# Independent Born–von Kármán constants per neighbour shell

A Born–von Kármán model gives each pair of atoms a $3\times3$ force-constant matrix. Crystal symmetry fixes how many of its nine elements are free. The models here are an fcc wiring metal, a bcc contact metal and a diamond-structure semiconductor, with one kind of atom in each.

| Lattice | Shell | Representative bond | Tensor model | Axial model |
|---|---|---|---|---|
| fcc | 1 | $(1,1,0)a/2$ | 3 | 2 |
| fcc | 2 | $(2,0,0)a/2$ | 2 | 2 |
| fcc | 3 | $(2,1,1)a/2$ | 4 | 2 |
| bcc | 1 | $(1,1,1)a/2$ | 2 | 2 |
| bcc | 2 | $(2,0,0)a/2$ | 2 | 2 |
| bcc | 3 | $(2,2,0)a/2$ | 3 | 2 |
| diamond | 1 | $(1,1,1)a/4$ | 2 | 2 |
| diamond | 2 | $(1,1,0)a/2$ | 4, one of them antisymmetric | 2 |

## Conventions and the two symmetry rules

Let $a$ be the cubic lattice parameter, $U$ the potential energy and $u(i)$ the displacement of atom $i$. For $i\neq j$ define

$$\Phi_{ab}(i,j)=-\frac{\partial^2U}{\partial u_a(i)\,\partial u_b(j)},\qquad R=r_j-r_i .$$

With this sign, $\Phi_{ab}(i,j)\,u_b(j)$, summed over $b$, is the force on atom $i$ when atom $j$ moves. The label 1XY means $\Phi_{xy}$ for the representative bond of shell 1.

**Index exchange.** Mixed derivatives commute, so $\Phi(j,i)=\Phi(i,j)^T$. In a Bravais lattice this reads $\Phi_{ab}(R)=\Phi_{ba}(-R)$. In diamond the sublattice labels are exchanged as well.

**Space-group invariance.** An operation $g$ with orthogonal part $S$ gives $\Phi(gi,gj)=S\,\Phi(i,j)\,S^T$.

An operation can map a bond onto itself in two ways:

- A *keeper* fixes both atoms, so $SR=R$ and $\Phi=S\Phi S^T$.
- An *exchanger* swaps them, so $SR=-R$ and $\Phi=S\Phi^TS^T$.

Together they form the bond group. Every other bond in a listed shell is an image of the representative, and its matrix follows from the second rule. Two operations leading to the same image differ by an element of the bond group, so this assignment is consistent. Counting constants therefore means counting the matrices that the bond group leaves invariant.

In the fcc and bcc lattices, inversion through the bond midpoint is an exchanger with $S=-1$. It makes $\Phi$ symmetric.

In diamond, put an atom of sublattice A at the origin with neighbours along $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. Its site group $T_d$ contains the permutations of $x,y,z$ combined with an even number of sign changes. Inversion through the midpoint of a nearest-neighbour bond swaps the sublattices. It maps second-neighbour A–A bonds to B–B bonds, so the latter add no constants.

## Derivation 1: solve the constraints element by element

**Bond $(1,1,0)$, fcc shell 1 and bcc shell 3.** The mirror $z\to-z$ removes every element with a single index $z$. The mirror $x\leftrightarrow y$ gives $\Phi_{xx}=\Phi_{yy}$ and $\Phi_{xy}=\Phi_{yx}$. Three constants remain:

$$\Phi=\begin{pmatrix}XX&XY&0\\XY&XX&0\\0&0&ZZ\end{pmatrix}.$$

**Bond $(2,0,0)$, shell 2 of both lattices.** The mirrors $y\to-y$ and $z\to-z$ remove all off-diagonal elements. The mirror $y\leftrightarrow z$ gives $\Phi_{yy}=\Phi_{zz}$. Two constants remain.

**Bond $(2,1,1)$, fcc shell 3.** The keepers are the identity and $y\leftrightarrow z$. With the symmetry of $\Phi$ imposed by inversion, four constants remain:

$$\Phi=\begin{pmatrix}XX&XY&XY\\XY&YY&YZ\\XY&YZ&YY\end{pmatrix}.$$

**Bond $(1,1,1)$, bcc shell 1 and diamond shell 1.** The keepers are the six permutations of the axes. They make all diagonal elements equal and all off-diagonal elements equal. This matrix is already symmetric, so midpoint inversion adds nothing. Two constants remain.

**Diamond shell 2.** The mirror $z\to-z$ is not in $T_d$. The keeper $x\leftrightarrow y$ gives $\Phi_{xx}=\Phi_{yy}$, $\Phi_{xy}=\Phi_{yx}$, $\Phi_{xz}=\Phi_{yz}$ and $\Phi_{zx}=\Phi_{zy}$. The half-turn about $z$, combined with the translation $R$, is an exchanger with $S=\mathrm{diag}(-1,-1,1)$. Its condition gives $\Phi_{xz}=-\Phi_{zx}$ and adds nothing else. Hence

$$\Phi=\begin{pmatrix}\mu&\nu&\delta\\\nu&\mu&\delta\\-\delta&-\delta&\lambda\end{pmatrix}.$$

Four constants remain, and $\delta$ is the antisymmetric one.

**Axial model.** Let the bond energy be a central pair potential $V(|R+u(j)-u(i)|)$. Write $n=R/|R|$. Differentiating twice at zero displacement gives

$$\Phi_{ab}=K_t\,\delta_{ab}+(K_r-K_t)\,n_an_b,\qquad K_r=V''(|R|),\quad K_t=\frac{V'(|R|)}{|R|}.$$

The first and second derivatives at one distance can be chosen freely, so each shell has two constants. For fcc shell 1, $n=(1,1,0)/\sqrt2$ and

$$1XX=\frac{K_r+K_t}{2},\qquad 1XY=\frac{K_r-K_t}{2},\qquad 1ZZ=K_t .$$

Therefore

$$\boxed{1ZZ=1XX-1XY}.$$

For fcc shell 3 the same formula gives $\Phi_{xy}=2\Phi_{yz}$ and $\Phi_{xx}-\Phi_{yy}=3\Phi_{yz}$. For diamond shell 2 it gives $\delta=0$ and $\lambda=\mu-\nu$.

## Derivation 2: count invariants with traces

Each element of the bond group acts linearly on the nine-dimensional space of $3\times3$ matrices $M$. Keepers act as $M\to SMS^T$ and exchangers as $M\to SM^TS^T$. The average of these maps over the group projects onto the invariant matrices. The trace of a projector is the dimension of its image, so the number of constants is the mean trace.

To find each trace, sum the coefficients with which $M_{ab}$ contributes to its own image:

- for a keeper, $\sum_{ab}S_{aa}S_{bb}=(\mathrm{tr}\,S)^2$;
- for an exchanger, $\sum_{ab}S_{ab}S_{ba}=\mathrm{tr}(S^2)$.

**Bonds with midpoint inversion.** These are the fcc and bcc bonds and diamond shell 1. The exchangers are the keepers multiplied by $-1$, which leaves $\mathrm{tr}(S^2)$ unchanged. For a set $K$ of $|K|$ keepers,

$$N=\frac1{|K|}\sum_{S\in K}s(S),\qquad s(S)=\tfrac12\left[(\mathrm{tr}\,S)^2+\mathrm{tr}(S^2)\right].$$

Here $s=6$ for the identity, 2 for a half-turn or a mirror, and 0 for a threefold or fourfold rotation.

| Bond | Keepers | $N$ |
|---|---|---|
| $(1,1,0)$ | identity, half-turn, 2 mirrors | $(6+2+2\cdot2)/4=3$ |
| $(2,0,0)$ | identity, half-turn, 2 fourfold rotations, 4 mirrors | $(6+2+0+4\cdot2)/8=2$ |
| $(2,1,1)$ | identity, mirror | $(6+2)/2=4$ |
| $(1,1,1)$ | identity, 2 threefold rotations, 3 mirrors | $(6+0+3\cdot2)/6=2$ |

**Diamond shell 2.** The keepers are the identity and one mirror, with traces 3 and 1. The exchangers are a half-turn and another mirror, and each squares to the identity. Thus

$$N=\frac{3^2+1^2+3+3}{4}=4 .$$

On antisymmetric matrices a keeper has trace $\tfrac12[(\mathrm{tr}\,S)^2-\mathrm{tr}(S^2)]$. An exchanger has minus that value, because $M^T=-M$. The antisymmetric count is $(3-1+1+1)/4=1$.

**Axial model.** Now require invariance under all rotations about $n$ and all mirrors containing $n$. A rotation by $\varphi$ has trace $1+2\cos\varphi$, whose square averages to 3. Each mirror has trace 1. Rotations and mirrors carry equal weight, so $N=(3+1)/2=2$.

The identity matrix and $nn^T$ are invariant and linearly independent, so they span this space. Exchangers leave both unchanged. Writing $\Phi=p\,1+q\,nn^T$ for fcc shell 1 gives $1XX=p+q/2$, $1XY=q/2$ and $1ZZ=p$, hence again $1ZZ=1XX-1XY$.

## What the axial constraint changes in a phonon frequency

Take the fcc model with first neighbours and atomic mass $m$. Translation invariance and a plane wave with polarisation $e$ give

$$m\omega^2e=\sum_R\Phi(R)\,[1-\cos(q\cdot R)]\,e .$$

At $q=(2\pi/a)(1,0,0)$ the bracket is 2 for the eight bonds with an $x$ component and 0 for the other four. Summing the matrices gives

$$m\omega_L^2=16\cdot1XX,\qquad m\omega_T^2=8\,(1XX+1ZZ).$$

The axial model replaces the second result by $m\omega_T^2=8\,(2\cdot1XX-1XY)$.

For assumed constants 1XX = 10 N/m, 1XY = 11 N/m and 1ZZ = −2 N/m, and an assumed mass of 64 amu, the longitudinal frequency $\omega_L/2\pi$ is 6.18 THz in both models. The transverse frequency is 3.91 THz in the tensor model. Keeping 1XX and 1XY but imposing the axial relation changes 1ZZ to −1.00 N/m and raises the transverse frequency to 4.14 THz.

The axial model puts the transverse branch above that of the tensor model all along $q=(2\pi/a)(\xi,0,0)$ for $0<\xi\le1$, while the longitudinal branch is the same in both. The plot shows these branches for 1XX = 10 N/m, 1XY = 11 N/m and a mass of 64 amu, with 1ZZ = −2 N/m in the tensor model and −1.00 N/m in the axial one. For the eight bonds with an $x$ component the bracket is now $1-\cos\pi\xi$, so every branch rises as $\sin(\pi\xi/2)$ and the gap between the transverse branches is widest at $\xi=1$.

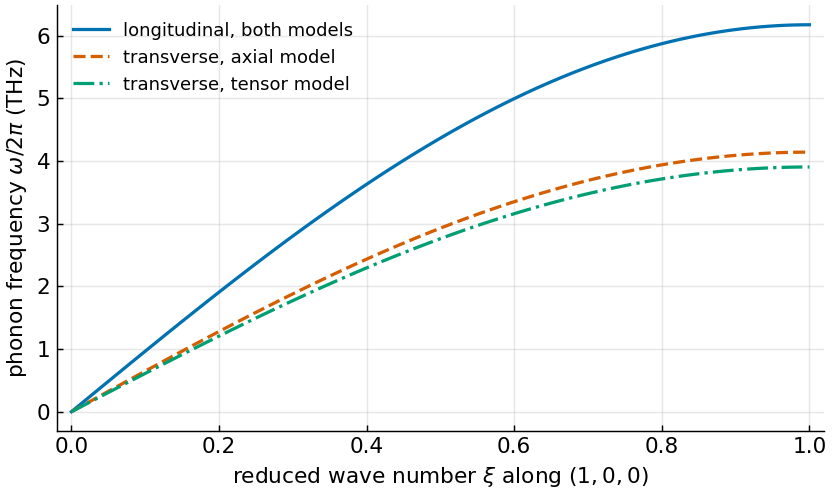

## What each route assumes

**Both routes** assume that $U$ is twice differentiable and invariant under the space group of the undisplaced crystal. They count each shell separately. No condition that couples shells, such as zero stress, is imposed.

**Derivation 1** needs a set of operations that generates the bond group, and it yields the matrices themselves. Its axial part assumes a central pair potential whose first and second derivatives are free in each shell.

**Derivation 2** needs the traces of all elements of the bond group, and it yields the counts without solving for the matrices. Its axial part assumes invariance of $\Phi$ under every rotation about the bond and every mirror containing it. It assumes no pair potential.